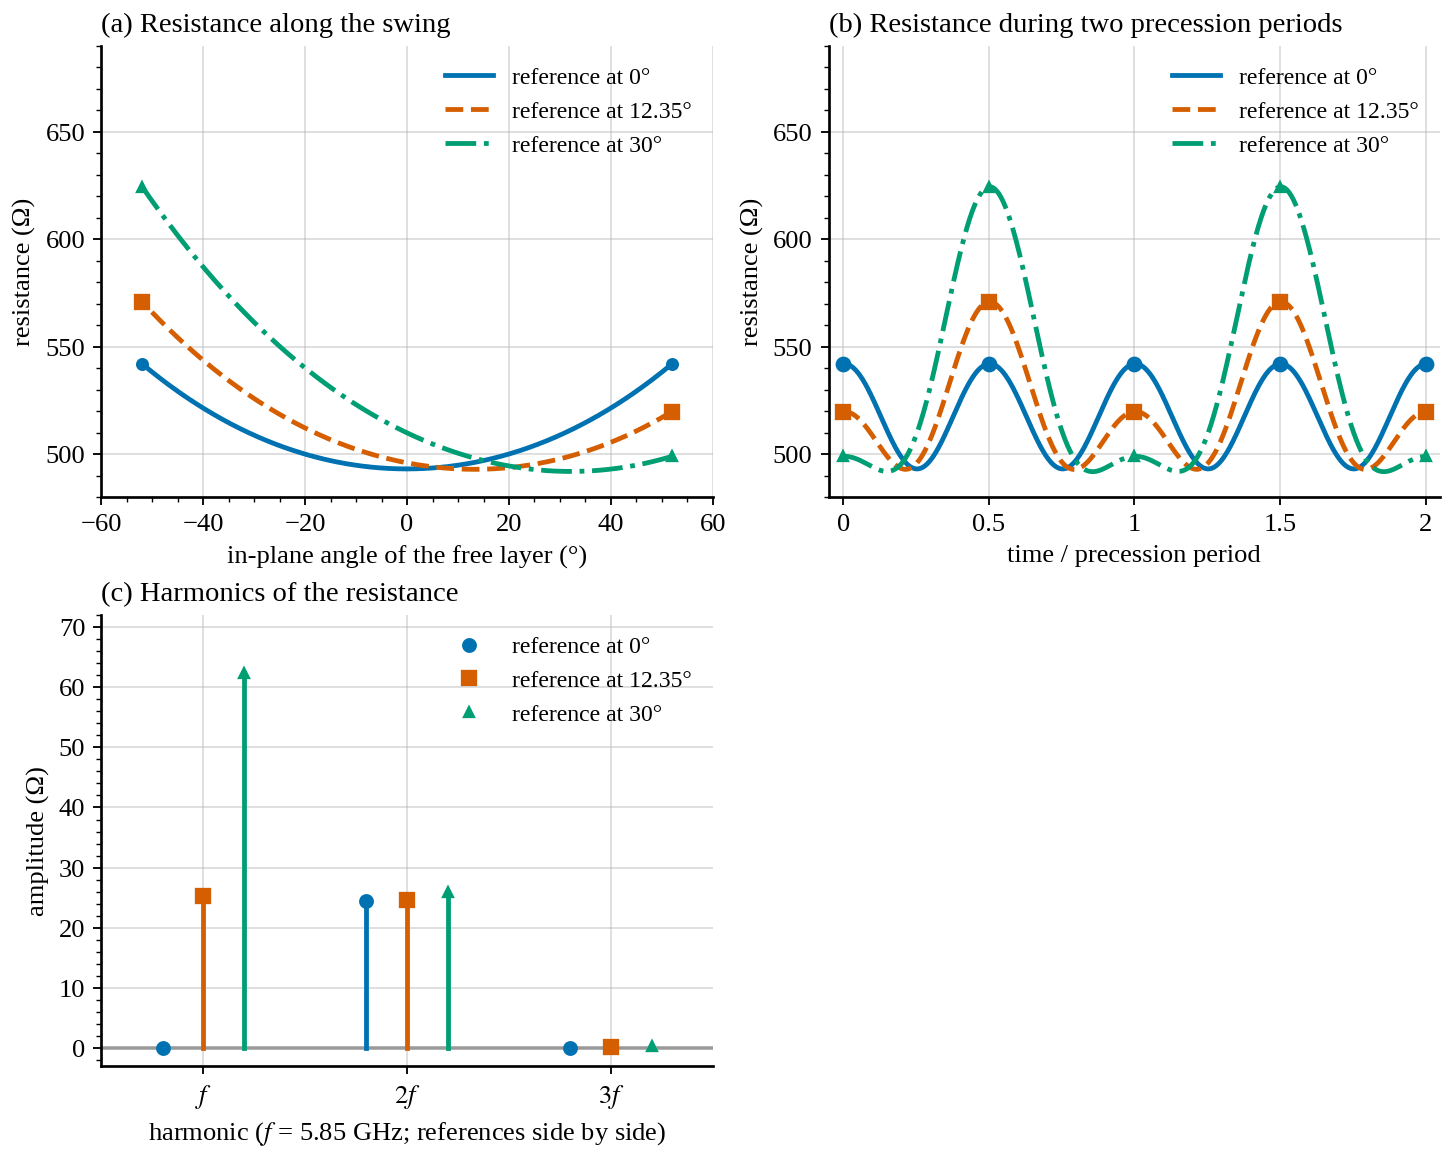

**Claim:** Tilting the reference layer turns a $2f$ oscillator into an $f$ oscillator: what the fundamental gains, the second harmonic loses.

Panel (b) seems to support this. As the reference tilts, the peaks at whole periods shrink while those at half-periods grow, until the teal curve has one dominant peak per precession period.

**What refutes it:** the middle group in panel (c). Follow the three stems at $2f$ from blue to teal, then do the same at $f$. The fundamental rises from nothing, but the second harmonic does not pay for it.

The curves describe a simulated magnetic tunnel junction. Its free layer, treated as one rigid moment without thermal noise, swings in the film plane to 52° on either side of 0°. For the tilted references the voltage was raised to keep the driving part of the spin torque fixed. Without that increase, the precession at 30° would die out. With it, the orbit hardly changes, so the three colours show nearly the same motion compared with three different directions.

Panel (a) shows why the two harmonics need not compete. The fundamental changes sign after half a period, whereas the second harmonic repeats. The two ends of the swing are half a period apart, so they separate the harmonics:

- Half the **difference** between the end resistances gives the amplitude at $f$, apart from small higher odd harmonics.
- Half the height of the ends' **average** above the resistance at 0° gives the amplitude at $2f$, because the moment passes the centre a quarter-period after each end.

For teal, the ends lie near 625 and 500 Ω, with an average of about 562 Ω. The curve crosses 0° near 510 Ω. Thus

$$A_{2f}\approx\frac{562-510}{2}\ \Omega=26\ \Omega.$$

Check this against the teal stem, then repeat the construction for blue. Its level ends make the fundamental vanish, while their height above the centre keeps the second harmonic alive. Tilting the reference makes the ends unequal, but that alone says nothing about their average.

Why does the average stay so high? The resistance depends on $c$, the cosine of the angle between the two magnetizations. With the reference tilted by $\beta$,

$$c=m_x\cos\beta+m_y\sin\beta,$$

where $m_x$ and $m_y$ are the free layer's components along 0° and 90° in the plane. The component $m_x$ dips at both ends and supplies $2f$; $m_y$ changes sign between them and supplies $f$. At 30°, $\sin\beta$ has already reached 0.5, while $\cos\beta$ has fallen only to 0.87. The new signal enters quickly; the old one leaves slowly.

The resistance law then makes up for the loss. For this junction, with a parallel resistance of 490 Ω and a magnetoresistance of 100 %,

$$R(c)=490\ \Omega\;\frac{4/3}{1+c/3}.$$

This function is convex: equal steps in $c$ cost more resistance towards the antiparallel side. At the teal ends the angles between the magnetizations are 22° and 82°, with cosines 0.927 and 0.139. Their mean, 0.533, would give 555 Ω, below the average of the two end resistances. Using 555 Ω in the construction gives only

$$\frac{555-510}{2}\ \Omega=22.5\ \Omega.$$

The missing few ohms come from convexity acting on the unequal ends. The fundamental in $c$ therefore helps to feed the second harmonic in $R$.

The slight rise at $2f$ is less secure than the line's survival. A field-like spin torque, omitted here, could change the 30° value by about 10 %, more than the rise itself.

Now return to the small teal bump at one full period in panel (b). A fundamental alone would have its minimum there. The second harmonic turns that minimum into a local maximum, although its amplitude is less than half as large: curvature grows as frequency squared, so each ohm at $2f$ bends the curve four times as strongly as an ohm at $f$. The shrunken peak is a sign of the second harmonic's persistence.